Energy-wavenumber characteristic and band-structure energy

Problem. Find the energy per ion of a metal to second order in a local pseudopotential, and identify the terms that depend on structure at fixed volume. Apply the result to the tetragonal distortion of a cubic lattice whose shortest reciprocal vectors lie near the node of the form factor.

Premises and conventions

P1. N identical ions of valence Z are fixed at the sites R_j of a crystal in a large periodic box of volume Ω = NΩ₀. They repel as point charges.

P2. Each ion acts on an electron through the same local, spherical pseudopotential v(r). This potential is independent of structure, and v(r) + Ze²/r is of short range.

P3. The valence electrons are in the spin-unpolarised ground state that minimises the Kohn–Sham energy functional. Their mean density is n₀ = Z/Ω₀, and k_F = (3π²n₀)^(1/3). The uniform gas is stable against small density modulations.

P4. The energy is expanded about the uniform gas through second order in the Fourier components of the ionic potential with q ≠ 0.

Here e² is the squared elementary charge divided by 4πε₀, m is the electron mass and a₀ = ħ²/(me²). Fourier series are written f(r) = Σ f_q exp(iq·r), and a prime on a sum omits the zero vector. The Coulomb kernel is v_c(q) = 4πe²/q². The local-field factor g(q) is defined by writing the second functional derivative of the exchange-correlation energy of the uniform gas as −v_c(q)g(q). Reciprocal lattice vectors are called G.

Step 1. Factorise the potential

The ionic potential is W(r) = Σ_j v(|r − R_j|). Shifting the integration variable by R_j in each term of its Fourier integral gives

W_q = S(q) w(q),
S(q) = (1/N) Σ_j exp(−iq·R_j),
w(q) = (1/Ω₀) ∫ v(r) exp(−iq·r) d³r.   (1)

The bare form factor w depends on the length of q alone, because v is spherical. A lattice translation T permutes the sites and multiplies S(q) by exp(−iq·T). Hence S vanishes unless q is a vector G.

Step 2. Separate the uniform part

Write the density as n₀ + δn(r), where δn has zero mean. Three terms of the energy are the ion–ion repulsion, the energy of n₀ in the Coulomb parts −Ze²/r of the ionic potentials, and the Hartree energy of n₀. Together they are the electrostatic energy of point ions in a uniform neutralising background, N E_Ew, the Ewald energy.

The short-range remainder of v acts on n₀ with energy NZα, where α = (1/Ω₀) ∫ [v(r) + Ze²/r] d³r. Let E_eg be the kinetic plus exchange-correlation energy per electron of the uniform gas. The energy per ion is then

E = Z E_eg + Zα + E_Ew + ΔE/N,   (2)

where ΔE collects all terms containing δn.

Step 3. Response of independent electrons

Let a weak real potential U of zero mean act on plane waves of energy T_k = ħ²k²/(2m). There is no first-order level shift, so the occupations are unchanged at this order. The state k acquires the state k + q with amplitude U_q/(T_k − T_(k+q)).

In the squared wavefunction, the admixture of k + q and the conjugate admixture of k − q both contribute to δn_q. They contribute equally after summation over the Fermi sphere. With a further factor 2 for spin,

δn_q = −Π(q) U_q,
Π(q) = 4 ∫_(k<k_F) [d³k/(2π)³] / (T_(k+q) − T_k).   (3)

Terms with both k and k + q occupied cancel in pairs under k → −k − q. The remaining denominators are positive, so Π > 0, and the integral may be taken as a principal value.

With μ the cosine of the angle between k and q, the integral of 1/(q² + 2kqμ) over −1 ≤ μ ≤ 1 is ln|(q + 2k)/(q − 2k)|/(2kq). Putting x = q/(2k_F) and y = k/k_F gives

Π = [m k_F/(π²ħ²)] (1/(2x)) ∫₀¹ y ln|(x + y)/(x − y)| dy.

An antiderivative of the integrand is ½(y² − x²) ln|(x + y)/(x − y)| + xy. Therefore

Π = [m k_F/(π²ħ²)] L(x),
L(x) = ½ + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|.

The Hartree dielectric function is defined as

ε_H(q) = 1 + v_c Π = 1 + L(x)/(π k_F a₀ x²).   (4)

Step 4. Minimise the second-order energy

The kinetic and exchange-correlation functionals have no term linear in δn, since their first derivatives are constant in the uniform gas and δn has zero mean. Translational invariance makes their quadratic terms diagonal in q.

Write the kinetic term as (Ω/2) Σ′ τ(q)|δn_q|². For independent electrons in the potential U, minimisation gives δn_q = −U_q/τ. Comparison with (3) fixes τ = 1/Π. Adding the Hartree, exchange-correlation and ionic terms,

ΔE = Ω Σ′ [Re(W_q δn_q*) + ½ D(q)|δn_q|²],
D(q) = 1/Π + v_c(1 − g).   (5)

By P3, D > 0. Completing the square turns each bracket into

½ D|δn_q + W_q/D|² − |W_q|²/(2D).

The minimum lies at δn_q = −W_q/D, and its value is

ΔE = −(Ω/2) Σ′ |W_q|²/D(q).   (6)

Since δn is of first order in W, cubic terms of the functional do not enter at second order.

Step 5. The characteristic

By (4), Π = (ε_H − 1)/v_c, so

1/D = [q²/(4πe²)] (ε_H − 1)/[1 + (ε_H − 1)(1 − g)].

Insert this and (1) into (6), and divide by N. The result is the band-structure energy per ion,

E_bs = Σ′_G |S(G)|² F(G),   (7)

with the energy-wavenumber characteristic

F(q) = −[Ω₀q²/(8πe²)] |w(q)|² (ε_H − 1)/[1 + (ε_H − 1)(1 − g)].   (8)

Equivalently, F = −Ω₀|w|²/(2D). Thus F ≤ 0, and F vanishes where w does.

Step 6. Dependence on structure

Fixing Ω₀ fixes n₀ and k_F. It therefore fixes E_eg, α and the whole function F(q), none of which contains the positions R_j. By (2), two structures of the same ions at the same Ω₀ differ in energy, to second order, only through E_Ew + E_bs.

To evaluate E_Ew, split 1/r into erf(κr)/r + erfc(κr)/r with any κ > 0. The first part has the transform 4π exp(−q²/(4κ²))/q² and is summed in reciprocal space, where the background cancels q = 0. That sum includes each ion's interaction with itself, 2κ/√π, which must be subtracted. The second part is summed over ion pairs, and the background subtracts its mean, (1/Ω₀) ∫ erfc(κr) d³r/r = π/(κ²Ω₀). Hence

E_Ew = (Z²e²/2) [ (4π/Ω₀) Σ′_G |S(G)|² exp(−G²/(4κ²))/G² + (1/N) Σ_(i≠j) erfc(κR_ij)/R_ij − 2κ/√π − π/(κ²Ω₀) ],   (9)

where the distances R_ij include those to periodic images.

Step 7. Tetragonal distortion

Take a cubic Bravais lattice of cube edge a with an ion at the origin, so that S(G) = 1. Multiply two edges by exp(−η/3) and the third by exp(2η/3). The volume is unchanged, and the axial ratio becomes exp η. The reciprocal vector with indices h₁, h₂, h₃ has

G² = (2π/a)² [(h₁² + h₂²) exp(2η/3) + h₃² exp(−4η/3)].

Put t = h₃²/(h₁² + h₂² + h₃²). At η = 0 the first and second derivatives of ln G with respect to η are s₁ = 1/3 − t and s₂ = 2t(1 − t). Assume that w and g are smooth and that no G equals 2k_F, where L is not differentiable. The chain rule gives

dF/dη = G F′ s₁,
d²F/dη² = (G²F″ + G F′) s₁² + G F′ s₂,

where primes on F denote derivatives with respect to q.

Average over a shell of M vectors related by cubic symmetry. The three axes are equivalent, so ⟨t⟩ = 1/3 and ⟨t²⟩ = β/3, with

β = (h₁⁴ + h₂⁴ + h₃⁴)/(h₁² + h₂² + h₃²)².

It follows that ⟨s₁⟩ = 0, ⟨s₁²⟩ = (3β − 1)/9 and ⟨s₂⟩ = 2(1 − β)/3. No shell gives a term linear in η. The same holds for both sums in (9), since direct vectors deform in the same way with η reversed. Thus

E(η) − E(0) = ½Kη² + …,

and the cubic lattice is unstable if the curvature K is negative. One shell of (7) contributes

K_shell = (M/9) [(3β − 1) G²F″(G) + (5 − 3β) G F′(G)].   (10)

Step 8. A shell at the node

Let w have a simple zero at q₀. To leading order in q − q₀, equation (8) becomes

F(q) = −C(q − q₀)²,  C = Ω₀ |w′(q₀)|²/(2D(q₀)) > 0.

For a shell with G = q₀ we have F′ = 0 and F″ = −2C, so

K_node = −(2M/9)(3β − 1) C q₀².   (11)

The Cauchy–Schwarz inequality gives β ≥ 1/3, with equality when |h₁| = |h₂| = |h₃|. Every other kind of shell therefore contributes a negative curvature at the node. The distortion splits it at first order in η, and since F has a maximum at q₀, both the lengthened and the shortened vectors lower the energy.

Step 9. Numerical illustration

Consider a model body-centred cubic metal with assumed valence Z = 3 and assumed cube edge a = 0.34 nm, so that Ω₀ = a³/2. Its reciprocal vectors have h₁ + h₂ + h₃ even.

Take an empty core, with v = 0 inside an assumed radius r_c = 0.06 nm and v = −Ze²/r outside. Smooth it by convolution with a normalised Gaussian of assumed standard deviation b = 0.02 nm along each axis. Removing the core from the Coulomb potential replaces 1/q² in its transform by 1/q² − (1/q) ∫₀^(r_c) sin(qr) dr = cos(qr_c)/q². The convolution multiplies the transform by a Gaussian, giving

w(q) = −[4πZe²/(Ω₀q²)] cos(qr_c) exp(−q²b²/2).

The first node is q₀ = π/(2r_c). Assume also g(q) = q²/[2(q² + k_F²)], which is below ½ and so keeps D positive. All the following values belong to this model.

The node lies at q₀ = 26.18 nm⁻¹. The first shell, (110), has G₁ = 26.13 nm⁻¹, so q₀/G₁ = 1.002. The value 2k_F = 33.07 nm⁻¹ falls between the first and second shells, so Step 7 applies.

Where do the shortest reciprocal vectors lie on the characteristic? The plot shows F(q) from (8) for the model, with r_c = 0.06 nm and b = 0.02 nm, and marks the first two shells and 2k_F. The first shell sits almost exactly at the maximum F = 0, so splitting it into longer and shorter vectors lowers the energy, while the second lies in the trough beyond the node, at F(G₂) = −59.5 meV.

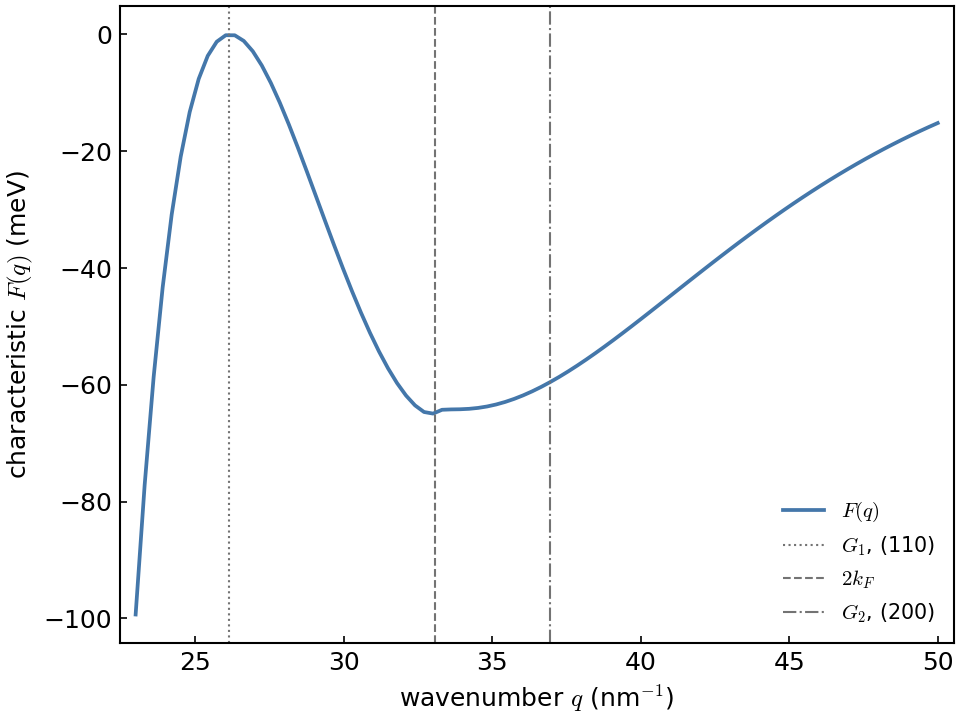

For the first shell M = 12 and β = ½, and (10) gives

K₁ = (2/3) G₁²F″(G₁) + (14/3) G₁F′(G₁) = −5.21 eV.

The node formula (11) gives −(4/3)Cq₀² = −5.16 eV.

The sum (7) is taken over indices up to 7 in magnitude. In (9) we use κ = 3/a, indices up to 5, and direct vectors with components up to 2.5 cell edges. Central second differences of these sums, with a step of 0.002 in η, give the total curvatures. The contributions to K are:

First shell, near the node: −5.21 eV
Other shells of (7): 0.746 eV
Ewald term: 2.53 eV
Total: −1.93 eV

The Ewald term and the other shells together give a positive curvature. The shell at the node outweighs them, so the body-centred cubic lattice of the model is unstable against tetragonal distortion.

At axial ratio exp η = √2, the diagonals of the square base equal the third edge, and the lattice is face-centred cubic with the same Ω₀. Between η = 0 and this point, E_bs changes by −70.9 meV and E_Ew by 4.31 meV per ion. By Step 6 no other term changes, so the face-centred cubic structure of the model lies lower by 66.6 meV per ion.